# Two coupled atoms and the temperature at which their entanglement ends

**Student:** Two coupled oscillators can be rewritten as two independent normal modes. In thermal equilibrium the state is then a product over the modes. Where is there room for entanglement?

**Lecturer:** Between the atoms. Entanglement refers to a chosen division of the system, and dividing it into atoms differs from dividing it into modes. Let us take the smallest case, with two coordinates.

Consider a model defect in a semiconductor: two identical light impurity atoms on neighbouring sites, moving along the line that joins them, with the host atoms held fixed. Let $x_1$ and $x_2$ be the displacements from equilibrium, counted positive in the same direction. The potential energy is

$$V=\frac{\kappa}{2}\left(x_1^2+x_2^2\right)+\frac{g}{2}\left(x_1-x_2\right)^2,\qquad \kappa>0,\ g>0 .$$

Define $q_-=(x_1+x_2)/\sqrt2$ and $q_+=(x_1-x_2)/\sqrt2$. The labels follow the frequencies, not the signs in the brackets. Then

$$V=\frac{\kappa}{2}q_-^2+\frac{\kappa+2g}{2}q_+^2,\qquad m\omega_-^2=\kappa,\qquad m\omega_+^2=\kappa+2g .$$

I choose $g=3\kappa/2$, which gives $\omega_+=2\omega_-$. I also assume a slow quantum $\hbar\omega_-$ of 40 meV and an atomic mass $m$ of 12 amu. These assumptions make $\kappa$ equal to 73.6 N/m and $g$ equal to 110 N/m.

**Student:** And what exactly counts as entangled?

**Lecturer:** A state is separable if it is a mixture, with non-negative weights, of products $\rho_1\otimes\rho_2$, one factor for each atom. Otherwise it is entangled. Look at the ground state:

$$\psi\propto\exp\left[-\frac{m\omega_-}{2\hbar}\left(q_-^2+2q_+^2\right)\right]
=\exp\left[-\frac{m\omega_-}{2\hbar}\left(\tfrac32x_1^2+\tfrac32x_2^2-x_1x_2\right)\right].$$

It factorises in $q_-$ and $q_+$, but the term $x_1x_2$ prevents it from factorising in $x_1$ and $x_2$. A pure state that does not factorise is entangled.

## The thermal state

**Student:** That is zero temperature. At finite temperature the state is a mixture, and a mixture can hide its products. How do you test it?

**Lecturer:** First we need the density matrix. For one oscillator, let $\xi$ be the coordinate in units of $\sqrt{\hbar/m\omega}$ and $\varphi_n$ the normalised eigenfunctions. Mehler's formula holds for $-1<z<1$ and can be written as

$$(1-z)\sum_{n=0}^{\infty}z^n\varphi_n(\xi)\varphi_n(\xi')
=\frac{1}{\sqrt{\pi\nu}}\exp\left[-\frac{(\xi+\xi')^2}{4\nu}-\frac{\nu(\xi-\xi')^2}{4}\right],\qquad \nu=\frac{1+z}{1-z}.$$

In thermal equilibrium $z=e^{-\hbar\omega/k_BT}$, so $\nu=\coth(\hbar\omega/2k_BT)$. For our two modes write

$$C_\pm=\coth\frac{\hbar\omega_\pm}{2k_BT},\qquad X_\pm=\frac{\hbar C_\pm}{2m\omega_\pm},\qquad P_\pm=\frac{\hbar m\omega_\pm C_\pm}{2}.$$

Here $X_\pm$ are the variances of the mode positions and $P_\pm$ those of the mode momenta. The density matrix of the pair is a Gaussian whose exponent is

$$-\sum_{j=\pm}\left[\frac{(q_j+q_j')^2}{8X_j}+\frac{P_j(q_j-q_j')^2}{2\hbar^2}\right].$$

Primes mark the second argument of the density matrix.

**Student:** It still looks like a product of modes.

**Lecturer:** Now transpose atom 2 alone, by exchanging $x_2$ with $x_2'$. If the state were separable, each product $\rho_1\otimes\rho_2$ would become $\rho_1\otimes\rho_2^{T}$. A transposed density matrix has the same eigenvalues as before, so the whole mixture would stay free of negative eigenvalues. One negative eigenvalue after the exchange therefore proves entanglement.

What does the exchange do to our four combinations? The sums $q_-+q_-'$ and $q_++q_+'$ contain $x_2+x_2'$ and do not change. The differences contain $x_2-x_2'$, which changes sign:

$$q_--q_-'\ \longleftrightarrow\ q_+-q_+' .$$

So the exponent keeps its form, but the two momentum variances trade places. The position variance $X_+$ now stands with $P_-$, and $X_-$ stands with $P_+$.

**Student:** Trading two variances sounds harmless. Why should a negative eigenvalue appear?

**Lecturer:** Because the new pairs need not obey the uncertainty relation. Each new factor is again a Mehler kernel after its coordinate is rescaled, with

$$\nu=\frac{2}{\hbar}\sqrt{X_+P_-}=\sqrt{\frac{\omega_-}{\omega_+}C_+C_-},\qquad
\nu'=\frac{2}{\hbar}\sqrt{X_-P_+}=\sqrt{\frac{\omega_+}{\omega_-}C_+C_-}.$$

The eigenvalues of the first factor are $(1-z)z^n$ with $z=(\nu-1)/(\nu+1)$. If $\nu<1$, then $z$ is negative and the eigenvalues alternate in sign. The second factor has $\nu'>1$, since $\omega_+>\omega_-$ and both hyperbolic cotangents exceed 1. Its eigenvalues are positive.

## A number for the entanglement

**Student:** A sign gives me yes or no. I would like an amount.

**Lecturer:** Add up the absolute values of all eigenvalues after the partial transposition. This sum is the trace norm, and its natural logarithm is the logarithmic negativity $E_N$. The second factor contributes 1. For $\nu<1$ the first contributes

$$\sum_{n=0}^{\infty}(1-z)|z|^n=\frac{1-z}{1+z}=\frac1\nu .$$

For $\nu\ge1$ it contributes 1 as well. Hence

$$E_N=\max(0,-\ln\nu).$$

Now use the frequency ratio 2. With $c=C_-$, the doubling formula gives $C_+=(1+c^2)/(2c)$, and so

$$\nu^2=\frac12C_+C_-=\frac{1+c^2}{4},\qquad
E_N=\max\left(0,-\frac12\ln\frac{1+c^2}{4}\right).$$

As the temperature goes to zero, $c$ goes to 1 and $E_N$ to $\tfrac12\ln2$, which is 0.347. As the temperature rises, $c$ grows without bound. The entanglement measure reaches zero when $c^2=3$. Solving $\coth(\hbar\omega_-/2k_BT_*)=\sqrt3$ gives

$$k_BT_*=\frac{\hbar\omega_-}{\ln(2+\sqrt3)} .$$

For the assumed quantum, $T_*$ is 352 K.

**Student:** Can we look at one temperature on each side?

**Lecturer:** Here are two. The eigenvalue in the last column is the product of the $n=1$ eigenvalue of the first factor and the $n=0$ eigenvalue of the second.

| $T$ in K | $c$ | $\nu$ | $E_N$ | eigenvalue |
|---|---|---|---|---|
| 300 | 1.54 | 0.918 | 0.0851 | −0.0313 |
| 400 | 1.91 | 1.08 | 0 | 0.0232 |

At the lower temperature the eigenvalue is negative, so the atoms are entangled. At the higher temperature $\nu>1$, and every eigenvalue is positive.

**Student:** I accept the algebra, but the trace norm went through a rescaled coordinate and an alternating series. Is there an independent check?

**Lecturer:** At zero temperature there is. Measure $x_1$ and $x_2$ in units of $\sqrt{\hbar/m\omega_-}$. The normalised ground state is

$$\psi(x_1,x_2)=\left(\frac{\sqrt2}{\pi}\right)^{1/2}\exp\left[-\frac34\left(x_1^2+x_2^2\right)+\frac12x_1x_2\right].$$

By Mehler's formula with a positive $z$, this function has an expansion $\sum_n s_n\chi_n(x_1)\chi_n(x_2)$ with positive $s_n$ and orthonormal real $\chi_n$. Partial transposition of $|\psi\rangle\langle\psi|$ produces the eigenvalues $s_n^2$ and, for each pair $n<l$, the two eigenvalues $\pm s_ns_l$. Their absolute values add up to $\left(\sum_ns_n\right)^2$.

The sum of the $s_n$ is the integral of $\psi$ along its diagonal:

$$\sum_ns_n=\int_{-\infty}^{\infty}\psi(x,x)\,dx
=\left(\frac{\sqrt2}{\pi}\right)^{1/2}\int_{-\infty}^{\infty}e^{-x^2}dx=2^{1/4}.$$

The trace norm is therefore $\sqrt2$ and its logarithm is $\tfrac12\ln2$, in agreement with the thermal formula at $T\to0$.

## Is the state really separable above the threshold?

**Student:** Here is my main objection. A negative eigenvalue proves entanglement, but you have not shown the converse. Above $T_*$ the atoms might be entangled in a way that your test misses.

**Lecturer:** Then let us build the state from products. Give each atom a Gaussian pure state with position variance $a$ and momentum variance $\hbar^2/4a$. Together they form a product state, and in this state both modes also have position variance $a$ and momentum variance $\hbar^2/4a$.

Next, displace the atoms in position and momentum. Each displaced state is still a product. Draw the displacements at random from Gaussian distributions, independently for the two modes. Averaging gives a Gaussian state in which the variances of the displacements have been added to those of the product state. We obtain the thermal state if we can choose $a$ so that all the required additions are non-negative:

$$X_\pm\ge a,\qquad P_\pm\ge\frac{\hbar^2}{4a}.$$

**Student:** Four conditions and one free parameter. Why should that work?

**Lecturer:** Because two conditions imply the other two. The position variance is proportional to $\coth(\hbar\omega/2k_BT)/\omega$, which falls as $\omega$ rises, so $X_+<X_-$. The momentum variance is proportional to $y\coth y$ with $y=\hbar\omega/2k_BT$, and

$$\frac{d}{dy}\left(y\coth y\right)=\frac{\sinh2y-2y}{2\sinh^2y}>0 .$$

So $P_-<P_+$. Choose $a=X_+$. Both position conditions hold, and the remaining requirement is

$$P_-\ge\frac{\hbar^2}{4X_+}\quad\Longleftrightarrow\quad \frac{2}{\hbar}\sqrt{X_+P_-}\ge1\quad\Longleftrightarrow\quad\nu\ge1 .$$

This is the condition for $E_N=0$. At and above $T_*$ the thermal state is a mixture of products, and below $T_*$ it has a negative eigenvalue after partial transposition. Nothing is left over between the two cases.

**Student:** So above $T_*$ the atoms move independently?

**Lecturer:** No. They remain correlated, since the covariance of $x_1$ and $x_2$ is $(X_--X_+)/2$, which is positive. Dividing by the variance of either atom, $(X_-+X_+)/2$, gives the correlation coefficient. At 400 K it is 0.517. The random displacements account for it: a shift of $q_-$ moves both atoms in the same direction. Such a correlation can exist in a mixture of products.

## The general statement

**Student:** You picked the ratio 2 because it made the equation solvable. How much of this survives for another coupling?

**Lecturer:** The ratio entered when we applied the doubling formula. The partial transposition, the trace norm and the construction from products were carried out for general $\omega_+>\omega_-$. For identical, harmonically bound oscillators with this position coupling, in thermal equilibrium, they give

$$E_N=\max\left(0,\,-\frac12\ln\left[\frac{\omega_-}{\omega_+}
\coth\frac{\hbar\omega_+}{2k_BT}\coth\frac{\hbar\omega_-}{2k_BT}\right]\right).$$

The threshold follows from

$$\coth\frac{\hbar\omega_+}{2k_BT_*}\coth\frac{\hbar\omega_-}{2k_BT_*}=\frac{\omega_+}{\omega_-}.$$

The left side rises continuously from 1 to infinity as the temperature rises from zero. The right side is a finite number above 1. There is therefore one solution, at a finite temperature. Setting $\omega_+=2\omega_-$ returns $c^2=3$.

**Student:** Is there a simple reading, such as "the atoms are entangled as long as $k_BT$ is below one slow quantum"?

**Lecturer:** Let us test that reading by keeping $\omega_-$ at its assumed value and changing $g$. Write $r=\omega_+/\omega_-$, so that $g/\kappa=(r^2-1)/2$.

| $r$ | $g/\kappa$ | $k_BT_*/\hbar\omega_-$ | $T_*$ in K |
|---|---|---|---|
| 5/4 | 0.281 | 0.383 | 178 |
| 2 | 3/2 | 0.759 | 352 |
| 3 | 4 | 1.20 | 558 |

The second row comes from a numerical solution of the general equation and agrees with the closed form. For $r=3$ there is a closed form too: the tripling formula for the hyperbolic cotangent turns the condition into $c^4-6c^2-3=0$, so $c^2=3+2\sqrt3$.

In the first two rows the threshold lies below one slow quantum, and in the third it lies above. One slow quantum is therefore not the general boundary.

Of the three ratios, a larger $r$ gives more entanglement at low temperature and keeps it up to a higher temperature. The curves show $E_N$ against $k_BT/\hbar\omega_-$, with $\omega_-$ held fixed. At the vertical line, where $k_BT$ equals one slow quantum, only the curve for $r=3$ is still above zero.

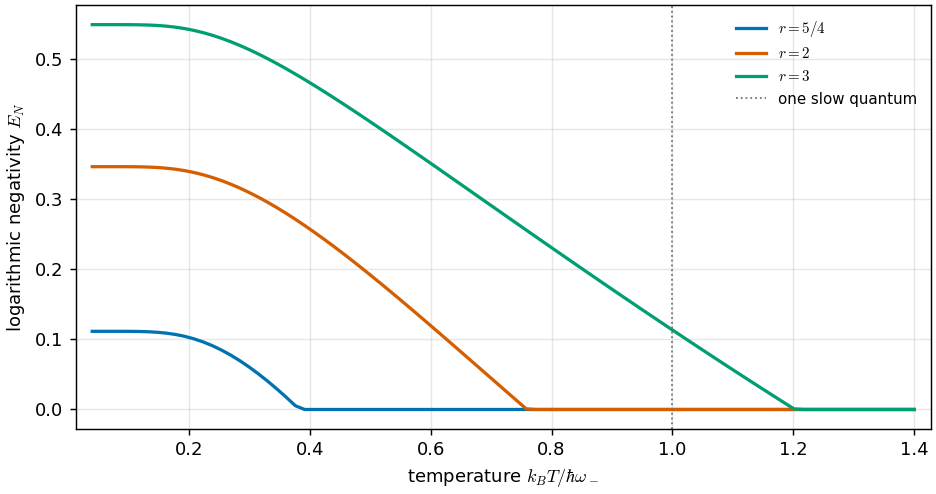

**Student:** Does a stiffer coupling spring raise the threshold at every ratio, or just in these three rows?

**Lecturer:** At every ratio, if $\omega_-$ is held fixed. With $y=\hbar\omega_-/2k_BT$,

$$\nu^2=\frac{\coth y\,\coth(ry)}{r}$$

falls as $r$ grows at fixed temperature. A state that sat at the threshold moves into the entangled range, and more heat is needed to bring $\nu$ back to 1.

The limits follow from the same expression. For $r\to1$ at any fixed $T>0$, $\nu^2$ tends to $\coth^2y$, which exceeds 1. The threshold thus drops below every positive temperature as the coupling vanishes. For $r\to\infty$, $\nu^2$ tends to zero at any fixed temperature, so the threshold grows without bound.

**Student:** And if the coupling has the opposite sign?

**Lecturer:** For $-\kappa/2<g<0$ both modes are still stable, but the mode $(x_1+x_2)/\sqrt2$ becomes the faster one. Give it the label $+$ and the other mode the label $-$. Partial transposition still exchanges the two coordinate differences, so $X_+$ again meets $P_-$ and the formulas keep their form.

**Student:** Then let me put it in my own words. The fast mode has the narrower position spread, and the slow mode has the narrower momentum spread. The atoms are entangled exactly when the product of those two standard deviations is below $\hbar/2$.

**Lecturer:** Yes, for these thermal states. The two quantities belong to different modes and commute, so the uncertainty relation permits such a product. A mixture of products does not reach it, and heating widens both spreads until, at $T_*$, the product equals $\hbar/2$.